Geometric phase of a two-level system in a rotating field

Statement

A closed two-level system obeys iħ dψ/dt = Hψ with

H(t) = (ħω₀/2) n(t)·σ,  n(t) = (sin θ cos ωt, sin θ sin ωt, cos θ).  (1)

Here σ = (σx, σy, σz) are the Pauli matrices, with σz = diag(1, −1), and a state is written as (upper component, lower component). The constants satisfy ω₀ > 0, 0 < θ < π and ω ≠ 0. The unit vector n goes once round a cone about the z axis in the time T = 2π/|ω|. The sign s = ω/|ω| is +1 for counterclockwise rotation seen from positive z, and ωT = 2πs.

A normalised solution is called cyclic if ψ(T) = e^(iΦ) ψ(0). Its total phase Φ splits into a dynamical phase δ and a geometric (Aharonov–Anandan) phase β:

δ = −(1/ħ) ∫₀ᵀ ⟨ψ|H|ψ⟩ dt,  β = Φ − δ.  (2)

Both Φ and β are defined modulo 2π. Define a frequency Λ > 0 and an angle θ′ between 0 and π by

Λ sin θ′ = ω₀ sin θ,  Λ cos θ′ = ω₀ cos θ − ω,  (3)

so that Λ = √(ω₀² − 2ω₀ω cos θ + ω²) and tan θ′ = ω₀ sin θ/(ω₀ cos θ − ω).

At every rotation rate there are two orthogonal cyclic states. Their Bloch vectors ⟨σ⟩ are parallel (+) and antiparallel (−) to a unit vector that turns with n at the polar angle θ′. Their geometric phases are

β± = ∓sπ(1 − cos θ′).  (4)

With x = ω/ω₀ and |x| < 1, this has the expansion

β± = γ± ∓ π|x| sin²θ ∓ (3π/2) s x² sin²θ cos θ + O(x³),  (5)

where γ± = ∓sπ(1 − cos θ) are the Berry phases of the levels ±ħω₀/2. For ω > 0 the first correction to the Berry phase is therefore ∓π(ω/ω₀) sin²θ.

Problem 1. The geometric phase belongs to the path

Write a cyclic solution as ψ(t) = e^(if(t)) u(t), where f is real and u is a smooth unit vector with u(T) = u(0). Show that

β = i ∫₀ᵀ ⟨u|du/dt⟩ dt,  (6)

and that β is fixed, modulo 2π, by the oriented closed path of the state taken without its phase.

Solution. Insert ψ in the Schrödinger equation and take the scalar product with u:

df/dt = −⟨ψ|H|ψ⟩/ħ + i⟨u|du/dt⟩.

Since u closes, f(T) − f(0) equals Φ modulo 2π. Integration from 0 to T and use of (2) give (6).

Any other admissible choice has the form e^(ig(t)) u with g(T) − g(0) = 2πk, where k is an integer, and it changes (6) by −2πk. An increasing change of the time variable leaves the integral unchanged. Hence β depends on the path and its direction, and not on the speed along it. Adding a real multiple of the unit matrix to H multiplies ψ by a phase factor, so it changes neither the path nor β. These steps hold for any finite number of levels.

Problem 2. The propagator

Show that ψ(t) = U(t)ψ(0), with

U(t) = R(t) [cos(Λt/2) − i sin(Λt/2) m·σ],  (7)

where R(t) = exp(−iωtσz/2) and m = (sin θ′, 0, cos θ′).

Solution. The matrix R commutes with σz and turns σx into RσxR† = σx cos ωt + σy sin ωt. Thus H(t) = R(t)H(0)R†(t). Put ψ = Rχ. Because iħ dR/dt = (ħω/2)σzR, the new vector obeys iħ dχ/dt = Kχ with the constant matrix

K = H(0) − (ħω/2)σz = (ħ/2)[ω₀ sin θ σx + (ω₀ cos θ − ω)σz].

By (3), K = (ħΛ/2) m·σ. The square of m·σ is the unit matrix, so the exponential series gives

exp(−iKt/ħ) = cos(Λt/2) − i sin(Λt/2) m·σ.

With R(0) = 1 this is (7). The condition 0 < θ < π keeps Λ positive at every ω, so m is well defined.

Problem 3. The cyclic states

Show that two cyclic solutions are

ψ±(t) = e^(∓i(Λ + ω)t/2) u±(t),  (8)

u₊ = (cos(θ′/2), e^(iωt) sin(θ′/2)),  u₋ = (−e^(−iωt) sin(θ′/2), cos(θ′/2)).  (9)

Find their total phases, and decide whether there are other cyclic states.

Solution. A cyclic initial state is an eigenvector of U(T). Since ωT = 2πs, R(T) = −1, and U(T) = −exp(−iΛT m·σ/2). The vectors

χ₊ = (cos(θ′/2), sin(θ′/2)),  χ₋ = (−sin(θ′/2), cos(θ′/2))

are orthonormal and satisfy m·σ χ± = ±χ±. Equation (7) then gives U(t)χ± = e^(∓iΛt/2) R(t)χ±. Multiplying out the components shows that R(t)χ± = e^(∓iωt/2) u±(t), which proves (8). The vectors u± return to their initial values at T, so

Φ± = ∓(Λ + ω)T/2.  (10)

Equation (10) fixes the branch of the phases used from here on. The Bloch vectors of (9) are ±m(t), where m(t) = (sin θ′ cos ωt, sin θ′ sin ωt, cos θ′).

The eigenvalues of U(T) are −e^(∓iΛT/2). If ΛT is not a multiple of 2π they differ, and every cyclic solution is ψ₊ or ψ₋ up to a constant phase. If ΛT is a multiple of 2π, U(T) is proportional to the unit matrix and every state is cyclic. In both cases (4) refers to ψ±.

Problem 4. The geometric phase

Prove (4) from the definition (2), and again from the path integral (6).

Solution. The vectors n(t) and m(t) have the same azimuth, so their scalar product is the constant cos(θ′ − θ). The mean energy is therefore ±(ħω₀/2) cos(θ′ − θ). Substituting ω₀ sin θ and ω₀ cos θ from (3) gives

ω₀ cos(θ′ − θ) = Λ sin²θ′ + (Λ cos θ′ + ω) cos θ′ = Λ + ω cos θ′.

The dynamical phases are

δ± = ∓(ω₀T/2) cos(θ′ − θ) = ∓(Λ + ω cos θ′)T/2.  (11)

On subtracting (11) from (10), Λ cancels:

β± = ∓(ωT/2)(1 − cos θ′) = ∓sπ(1 − cos θ′).

For the second proof, differentiate (9):

i⟨u±|du±/dt⟩ = ∓ω sin²(θ′/2).

Multiplying by T and using 2 sin²(θ′/2) = 1 − cos θ′ gives (4) again.

The cap about the positive z axis bounded by m(t) has the solid angle 2π(1 − cos θ′). Counted with the sign s, this solid angle times ∓1/2 is β±. The cone that enters is that of the state, which differs from the cone of the field.

Problem 5. Slow and fast rotation

Show that γ± are the Berry phases, derive (5), and show that β± tends to zero modulo 2π for |x| → ∞.

Solution. The Berry phase of a nondegenerate level is the integral (6) taken over an instantaneous eigenvector that closes on itself. The eigenvectors of H(t) with eigenvalues ±ħω₀/2 are the vectors (9) with θ in place of θ′. The second proof in Problem 4 then gives γ± = ∓sπ(1 − cos θ).

From (3),

cos θ′ = (cos θ − x)/√(1 − 2x cos θ + x²).  (12)

The inverse square root is the generating function of the Legendre polynomials, whose series converges for |x| < 1:

1/√(1 − 2x cos θ + x²) = 1 + x cos θ + (x²/2)(3 cos²θ − 1) + O(x³).

Multiplication by cos θ − x gives

cos θ′ = cos θ − x sin²θ − (3/2) x² sin²θ cos θ + O(x³).

Insert this in (4) and use sx = |x| to obtain (5). In particular β± → γ± as x → 0 at fixed s.

Reversing the rotation at fixed |ω| reverses the Berry term and the second-order term of (5), and leaves the first-order term unchanged. Half the difference of the phases for the two directions therefore contains no first-order correction.

For |x| → ∞, (12) gives cos θ′ → −s. Then β± → ∓2π for s = +1 and β± → 0 for s = −1. In both cases the path of the state shrinks to a pole.

Problem 6. Starting in an energy eigenstate

The system starts in one eigenstate of H(0). Show that the probability of finding it in the other instantaneous eigenstate at time t is

P(t) = (ω sin θ/Λ)² sin²(Λt/2).  (13)

Solution. Let ξ± be the eigenvectors of H(0), which are χ± with θ in place of θ′. The eigenvectors of H(t) are R(t)ξ±, so R drops out of the transition amplitude formed with (7). Since ξ₊ and ξ₋ are orthogonal, the amplitude is −i sin(Λt/2)⟨ξ₋|m·σ|ξ₊⟩. With ⟨ξ₋|σx|ξ₊⟩ = cos θ and ⟨ξ₋|σz|ξ₊⟩ = −sin θ, (3) gives

⟨ξ₋|m·σ|ξ₊⟩ = sin(θ′ − θ) = ω sin θ/Λ.

The squared modulus of the amplitude is (13), and the reverse transition has the same probability.

An energy eigenstate is thus cyclic if and only if ΛT is a multiple of 2π. The bound (ω sin θ/Λ)² on P is of order x² for slow rotation, where the cyclic states approach the energy eigenstates. The last equation also shows that θ′ > θ for ω > 0 and θ′ < θ for ω < 0.

Problem 7. Separating β from the total phase

Show that subtracting the adiabatic dynamical phase ∓ω₀T/2 from Φ± leaves, to first order in x, the Berry phase plus half the first correction of (5). Show also that, at fixed ω₀, θ and s,

β± = Φ± − T dΦ±/dT.  (14)

Solution. Expansion of the square root gives Λ/ω₀ = 1 − x cos θ + (x²/2) sin²θ + O(x³). With T/2 = sπ/(xω₀), equation (10) becomes

Φ± = ∓ω₀T/2 + γ± ∓ (π/2)|x| sin²θ + O(x²).

By Problem 6, sin(θ′ − θ) = x sin θ + O(x²), so that cos(θ′ − θ) = 1 − (x²/2) sin²θ + O(x³). Equation (11) becomes

δ± = ∓ω₀T/2 ± (π/2)|x| sin²θ + O(x²).

The tilt of the state changes the mean energy at order x², and this change acts for a time of order 1/|x|. It supplies the other half of the first correction in Φ± − δ±.

For (14), note that dΛ/dω = (ω − ω₀ cos θ)/Λ = −cos θ′ and T dω/dT = −ω. Differentiating (10) gives

T dΦ±/dT = Φ± ± (ωT/2)(1 − cos θ′) = Φ± − β±.

The geometric phase is therefore the intercept at T = 0 of the tangent to the curve Φ±(T).

Problem 8. An aluminium transmon with a detuned drive

An aluminium transmon is represented by a model with two levels |0⟩ and |1⟩, separated by ħω_q, without relaxation or dephasing. A drive of carrier frequency ω_d is detuned by Δ = ω_q − ω_d, with Δ/2π = 50 MHz, and its phase is ramped as ωt:

H_lab = ħω_q|1⟩⟨1| + ħΩ cos(ω_d t + ωt) (|1⟩⟨0| + |0⟩⟨1|).

The Rabi frequency is assumed to be Ω/2π = 30 MHz, and all numbers below are the model's. The rotating-wave approximation is a further premise. Phases refer to the frame that rotates at ω_d.

Show that the cyclic state connected to |0⟩ has, for ω < Δ,

β₋ = sπ[1 − (Δ − ω)/√((Δ − ω)² + Ω²)].  (15)

Evaluate it for ω/2π = 1, 5, 20 and −5 MHz.

Solution. Put ψ_lab = exp(−iω_d t|1⟩⟨1|) ψ. The coefficient of |1⟩⟨0| becomes (ħΩ/2)[e^(−iωt) + e^(i(2ω_d + ω)t)], and the rotating-wave approximation drops the second term. Take |1⟩ as the upper component and |0⟩ as the lower one. After removal of the constant ħΔ/2, which by Problem 1 does not affect β,

H = (ħ/2)(Ω cos ωt σx + Ω sin ωt σy + Δσz).

This is (1) with ω₀ sin θ = Ω and ω₀ cos θ = Δ. Equation (3) reads Λ sin θ′ = Ω and Λ cos θ′ = Δ − ω: the ramp shifts the drive frequency by ω and so changes the detuning to Δ − ω. For ω < Δ and Ω → 0, θ′ tends to zero and χ₋ tends to |0⟩. Equation (4) then gives (15), and β₊ = −β₋. The population of |1⟩ in this state is p₁ = sin²(θ′/2), so β₋ = 2πs p₁.

The field has ω₀/2π = 58.3 MHz and θ = 0.540 rad. The Berry phase for s = +1 is γ₋ = 0.4477 rad. The last column of the table is (5) through first order, γ₋ + π|x| sin²θ.

ω/2π (MHz) | T (ns) | θ′ (rad) | β₋ (rad) | first order (rad)
1 | 1000 | 0.5494 | 0.4623 | 0.4620
5 | 200 | 0.5880 | 0.5276 | 0.5190
20 | 50 | 0.7854 | 0.9202 | 0.7329
−5 | 200 | 0.4993 | -0.3836 | -0.3764

At ω/2π = 5 MHz, x = 0.0857 and Λ/2π = 54.1 MHz. Equations (10) and (11) give Φ₋ = 37.123 rad and δ₋ = 36.595 rad. Their difference β₋ exceeds the Berry phase by 0.0799 rad, of which the first-order term supplies 0.0713 rad. The cyclic state has p₁ = 0.0840. If the system starts in an energy eigenstate instead, (13) bounds the transition probability by 0.00226.

Half the difference of the two rows with ω/2π = ±5 MHz is 0.4556 rad. It exceeds γ₋ by 0.0079 rad, while the second-order term of (5) is 0.0079 rad.

Problem 9. The transmon with a third level

Add a level |2⟩ at the energy ħ(2ω_q + η), with an assumed anharmonicity η/2π = −250 MHz. Assume that the drive couples through a = |0⟩⟨1| + √2|1⟩⟨2|, and let N = a†a = diag(0, 1, 2). With the other premises of Problem 8 unchanged,

H = ħΔN + (ħη/2)N(N − 1) + (ħΩ/2)(e^(−iωt) a† + e^(iωt) a).

Show that there are cyclic states with

β = 2πs⟨N⟩,  (16)

and evaluate β for the one connected to |0⟩ at ω/2π = 5 MHz.

Solution. Since e^(−iωtN) a† e^(iωtN) = e^(−iωt) a†, the method of Problem 2 applies with R = e^(−iωtN) and K = H(0) − ħωN. A normalised eigenvector v of K with eigenvalue ħε gives the solution ψ = e^(−iεt) u, where u = e^(−iωtN) v. The eigenvalues of N are integers, so u(T) = u(0) and the solution is cyclic. Now i⟨u|du/dt⟩ = ω⟨N⟩, and (6) gives (16). For two levels this reduces to β₋ = 2πs p₁.

Put D = Δ − ω. The rows of Kv = ħεv that belong to |0⟩ and |2⟩ fix the ratios of the components of v:

r₁ = v₁/v₀ = 2ε/Ω,  r₂ = v₂/v₀ = √2 ε/(ε − 2D − η).

The remaining row gives

ε − D = Ω²/(4ε) + Ω²/[2(ε − 2D − η)].

Here 2D + η < 0 < D, so the state connected to |0⟩ belongs to the middle root, which lies between 2D + η and 0. This root is ε/2π = −4.31 MHz, and

⟨N⟩ = (r₁² + 2r₂²)/(1 + r₁² + r₂²) = 0.0790.

Equation (16) gives β = 0.4963 rad, which is 0.0313 rad below the two-level value.

For ω → 0 from above, v becomes an eigenvector of H(0), and the same formulas with D = Δ give the three-level Berry phase, 0.4232 rad. At Δ/2π = 50 MHz and the assumed Ω/2π = 30 MHz, a loop of 200 ns with ω > 0 thus raises the geometric phase above the Berry phase by 17.9 % in the two-level model and by 17.3 % in the three-level model.

Equations (15) and (16) give the geometric phase of the state connected to |0⟩, which is plotted against ω/2π for ω > 0 at Δ/2π = 50 MHz, Ω/2π = 30 MHz and, for three levels, η/2π = −250 MHz. Each model starts from its own Berry phase and rises with the rotation rate, the three-level curve staying below the two-level one. The first-order line from (5) is tangent to the two-level curve at ω → 0 and falls increasingly short of it, giving 0.7329 rad instead of 0.9202 rad at ω/2π = 20 MHz.

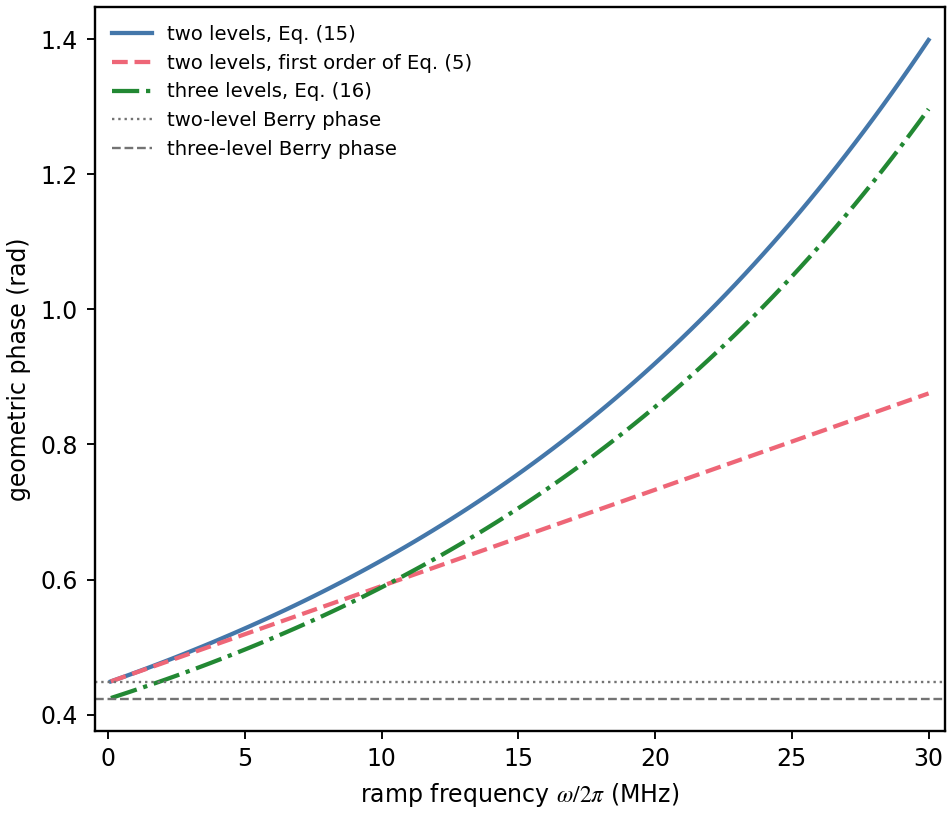

